POISSON YIELD OF A NOR FLASH MACRO WITH INTERCHANGEABLE SPARE SECTORS

1. MODEL AND RESULT

Symbols
N = number of repairable faults in the macro, mean L > 0.
C = number of chip-kill faults, mean K > 0.
R = number of spare sectors, R = 0, 1, 2, ...
Y = probability that the macro passes after repair.

Premises
(P1) L and K are fixed numbers, the same for every macro.
(P2) Repairable and chip-kill faults occur independently of each other, each kind with Poisson statistics. Each route below states the form of this premise that it uses.
(P3) Every repairable fault uses one spare. Two faults in one sector are charged as two spares.
(P4) All R spares are fault-free, and any spare can serve any repairable fault.
(P5) One chip-kill fault fails the macro, whatever spares remain.

Pass rule
By P3 and P4, N faults can be repaired if and only if N ≤ R. With P5:

macro passes ⇔ C = 0 and N ≤ R.

Result
Y = exp(−K) Σ_{j=0}^{R} exp(−L) L^j / j!   (1)

Model macro for the numbers
Take R = 4 spare sectors, an assumed mean of L = 1.5 repairable faults and an assumed mean of K = 0.05 chip-kill faults. All yields below belong to this model.

2. ROUTE A: COUNT THE PASSING OUTCOMES

Idea: list the fault counts that pass, and add their probabilities.

Step A1. Count laws.
The Poisson law for the two totals reads

P(N = j) = exp(−L) L^j / j!,   P(C = i) = exp(−K) K^i / i!.

Write q_j for P(N = j). At i = 0 the second law gives P(C = 0) = exp(−K).

Step A2. Split the pass event.
The pass event is the union of the R + 1 events

E_j = {C = 0 and N = j},   j = 0, 1, ..., R.

N has one value in any macro, so no two of these events occur together. Their probabilities add:

Y = Σ_{j=0}^{R} P(E_j).

Step A3. Factor each term.
C and N are independent, hence

P(E_j) = P(C = 0) P(N = j) = exp(−K) exp(−L) L^j / j!.

Step A4. Sum.
The factor exp(−K) does not depend on j and comes out of the sum:

Y = exp(−K) Σ_{j=0}^{R} exp(−L) L^j / j!.

This is (1).

Step A5. Limits.
R = 0: one term is left, and Y = exp(−K − L). Without spares, every fault of either kind fails the macro.
R → ∞: the sum tends to exp(−L) exp(L) = 1, and Y → exp(−K). Spares cannot raise the yield above this ceiling.
L → 0: the term j = 0 tends to 1 and the others to 0, so again Y → exp(−K).

Step A5 is illustrated by plotting Y against L for R = 0, 1, 2 and 4, with K held at 0.05. All four curves start from the ceiling exp(−K) = 0.951 at L = 0. Without spares the yield falls at once, and with more spares it stays close to the ceiling up to a larger L.

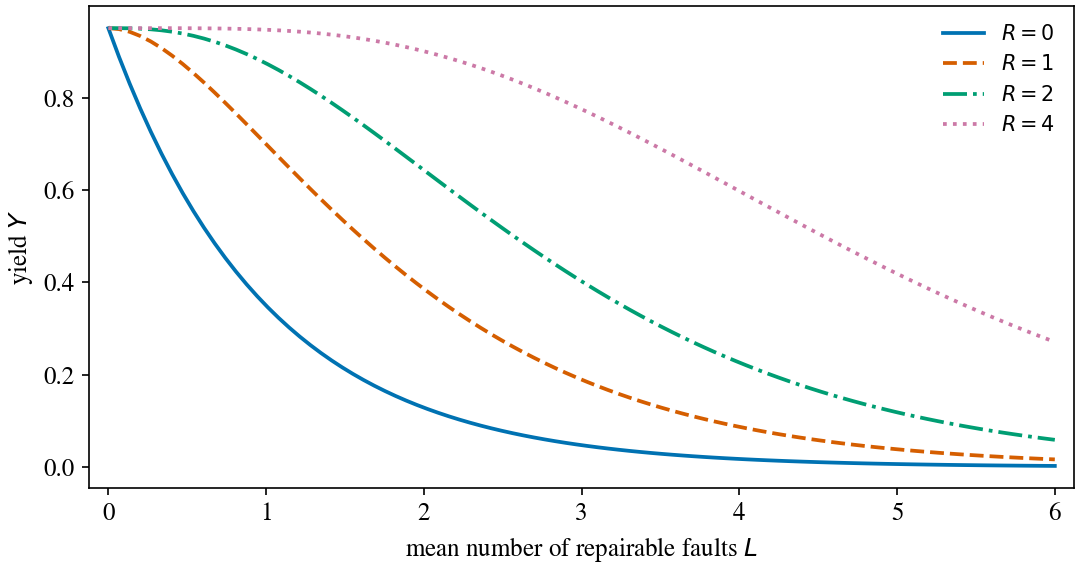

Step A6. Numbers.
For the model macro:

q_0 = 0.2231
q_1 = 0.3347
q_2 = 0.2510
q_3 = 0.1255
q_4 = 0.04707

Their sum, the probability that the spares suffice, is 0.9814. The factor exp(−K) is 0.9512. The product is Y = 0.9336.

3. ROUTE B: SWEEP TO THE FAULT THAT FINDS NO SPARE

Idea: pass through the macro in a fixed order and hand out spares on the way. Repair fails at fault number R + 1, if that fault lies inside the macro. The route needs the position of this one fault and no count law.

Step B1. Coordinate.
Sweep the regular sectors in a fixed order. Let u be the expected number of repairable faults in the part already swept. Then u runs from 0 at the start to L at the end. The fault density may differ from place to place; u absorbs the difference. The density is taken to be finite, so that u grows without jumps.

Step B2. Gap premise.
Measured in u, the gap from the start to the first fault and the gaps between successive faults are independent, each with density exp(−g) for g > 0. For the calculation, the sequence of faults is continued beyond u = L by the same rule. Faults beyond L are fictitious and do not affect the macro.

Step B3. Position of fault number n.
Let S_n be the sum of the first n gaps, and f_n its density. Claim:

f_n(u) = u^(n−1) exp(−u) / (n−1)!,   u > 0.   (2)

Start: for n = 1 the claim is the gap density exp(−u).

Induction: suppose (2) holds for n. Fault n + 1 lies at u if fault n lies at some v < u and the next gap is u − v. The gap is independent of S_n, so

f_{n+1}(u) = ∫_0^u f_n(v) exp(−(u − v)) dv
= ∫_0^u [v^(n−1) exp(−v) / (n−1)!] exp(−u + v) dv
= exp(−u) ∫_0^u v^(n−1) / (n−1)! dv
= u^n exp(−u) / n!.

This is (2) with n + 1 in place of n, so (2) holds for every n ≥ 1.

Step B4. Repair condition.
The first R faults of the sweep receive the R spares. Because the spares are interchangeable, no earlier choice of spare can block a later repair. Repair therefore succeeds if and only if fault R + 1 lies beyond the end of the macro, S_{R+1} > L. The case S_{R+1} = L has probability zero, since S_{R+1} has a density. With n = R + 1 in (2):

G_R = P(S_{R+1} > L) = ∫_L^∞ u^R exp(−u) / R! du.   (3)

Step B5. Reduce the integral.
For R ≥ 1 integrate by parts. Differentiate u^R / R! and integrate exp(−u):

G_R = [−u^R exp(−u) / R!]_L^∞ + ∫_L^∞ u^(R−1) exp(−u) / (R−1)! du.

The bracket vanishes at the upper limit and contributes +L^R exp(−L) / R! at the lower one. The remaining integral is G_{R−1}. Hence

G_R = L^R exp(−L) / R! + G_{R−1}.   (4)

The recursion ends at

G_0 = ∫_L^∞ exp(−u) du = exp(−L).

Applying (4) R times gives

G_R = Σ_{j=0}^{R} exp(−L) L^j / j!.   (5)

Step B6. Chip-kill faults.
Sweep the macro again with a second coordinate w, the expected number of chip-kill faults in the part already swept. It runs from 0 to K. The first gap has density exp(−w). No chip-kill fault lies in the macro if and only if this gap exceeds K:

∫_K^∞ exp(−w) dw = exp(−K).

Step B7. Combine.
The gaps of the two kinds of fault are independent, so the probabilities multiply:

Y = exp(−K) G_R = exp(−K) Σ_{j=0}^{R} exp(−L) L^j / j!.

This is (1) again.

Step B8. Numbers.
The table gives Y for the model means. The column "sum" adds the terms of Route A. The column "integral" evaluates exp(−K) times (3) by numerical quadrature, without (4) or (5).

R | sum | integral
0 | 0.2122 | 0.2122
1 | 0.5306 | 0.5306
2 | 0.7694 | 0.7694
3 | 0.8888 | 0.8888
4 | 0.9336 | 0.9336
5 | 0.9470 | 0.9470

4. WHAT EACH FORM MAKES EASY TO READ

Value of one more spare (from the sum)
Going from R to R + 1 spares adds one term:

ΔY_R = exp(−K − L) L^(R+1) / (R+1)!.

For the model macro a fifth spare adds 0.0134 to the yield. The ratio of successive gains is

ΔY_{R+1} / ΔY_R = L / (R + 2).

Each further spare therefore adds less than the one before it as soon as R + 2 > L.

Sensitivity to the means (from the integral)
L enters (3) as the lower limit, so the derivative of G_R is minus the integrand at u = L:

∂Y/∂L = −exp(−K) exp(−L) L^R / R!,   ∂Y/∂K = −Y.

The ratio of the two slopes is

(∂Y/∂K) / (∂Y/∂L) = G_R / q_R.

By (5), G_R contains q_R as one of its positive terms, so the ratio is at least 1, and larger than 1 for R ≥ 1. For the model macro it is 20.9: a small reduction of K raises the yield by this factor more than an equal reduction of L.

Split of the loss
Assign every macro with a chip-kill fault to the first term, and the remaining failures to the second:

1 − Y = [1 − exp(−K)] + exp(−K) [1 − G_R].

For the model macro the terms are 0.0488 and 0.0177. The chip-kill term is the larger one, although K is smaller than L.

5. WHAT EACH ROUTE ASSUMES

Common to both routes
- The pass rule, and with it P3, P4 and P5.
- Fixed means, P1.
- Independence of the two kinds of fault.

Route A
- It uses the Poisson law of the total N at the values 0 to R, and P(C = 0) = exp(−K).
- It uses independence in the form P(C = 0 and N = j) = P(C = 0) P(N = j) for j = 0 to R.
- It makes no statement about where the faults lie.

Route B
- It uses independent exponential gaps along the sweep, hence a statement about positions.
- It uses independence between the first chip-kill gap and S_{R+1}.
- It does not presuppose the Poisson law of the total. That law comes out: the macro holds at most R faults if and only if S_{R+1} > L, so P(N ≤ R) = G_R for every R, and (4) gives

P(N = R) = G_R − G_{R−1} = exp(−L) L^R / R!   for R ≥ 1,

with P(N = 0) = G_0 = exp(−L).

The gap premise is the stronger one
The gap premise implies the count law, as just shown. The converse fails. Counterexample: draw N from the Poisson law with mean L, then place all N faults at one point drawn uniformly from (0, L), independently of N. The expected number of faults up to u is L · (u/L) = u, as Step B1 requires. The total is Poisson, and Route A applies. Yet whenever N ≥ 2, the gap between the first two faults is zero. This happens with probability 1 − exp(−L)(1 + L) > 0, whereas under the gap premise a zero gap has probability zero, since each gap has a density. The gap premise is therefore violated, while (1) still holds.

6. WHAT CHANGES WHEN A COMMON PREMISE IS REPLACED

Each case replaces one premise and keeps the others. In Case 3, P2 is taken to hold within each half of the macros.

Case 1: one spare repairs a whole sector (replaces P3)
Let the macro have m equal regular sectors, m > R, with independent Poisson fault counts of mean L/m each. A sector is defective with probability

s = 1 − exp(−L/m).

The number D of defective sectors is binomial, and the macro passes if C = 0 and D ≤ R:

Y_sector = exp(−K) Σ_{j=0}^{R} [m! / (j! (m−j)!)] s^j (1−s)^(m−j).

Every defective sector holds at least one fault, so D ≤ N. Whenever N ≤ R, also D ≤ R, and hence Y_sector ≥ Y. Formula (1) is a lower bound in this case.

For m → ∞ at fixed L, the product m s tends to L. Then

[m! / (j! (m−j)!)] s^j → L^j / j!,
(1−s)^(m−j) = exp(−L(m−j)/m) → exp(−L).

The sum has a fixed number of terms, so Y_sector → Y. For m = 64 the model macro has Y_sector = 0.9356, against Y = 0.9336.

Case 2: spares can be faulty (replaces P4)
Let each spare have an independent Poisson number of faults with mean L/m, like a regular sector. A spare with any fault is rejected before use. A spare is then good with probability a = exp(−L/m), and the number g of good spares is binomial. For given g, (1) holds with g in place of R. Averaging over g:

Y_spare = exp(−K) Σ_{g=0}^{R} [R! / (g! (R−g)!)] a^g (1−a)^(R−g) G_g.

By (4), G_g ≤ G_R for g ≤ R, and the binomial weights add up to 1. Hence Y_spare ≤ Y, and (1) is an upper bound in this case. The model macro with m = 64 has Y_spare = 0.9292.

Case 3: the means vary between macros (replaces P1)
Let half of the macros have means L/2 and K/2, and the other half L + L/2 and K + K/2. The population means are still L and K. Within each half (1) holds with that half's means, so the population yield is

Y_mix = [Y(L/2, K/2) + Y(L + L/2, K + K/2)] / 2.

The total N is no longer Poisson over the population. Its variance is the mean of the Poisson variances plus the variance of the means, L + L²/4, whereas a Poisson count of mean L has variance L. N and C are no longer independent either, since both means are high in the same macros. For the model macro Y_mix = 0.9148, which is below the value 0.9336 obtained by putting the population means into (1).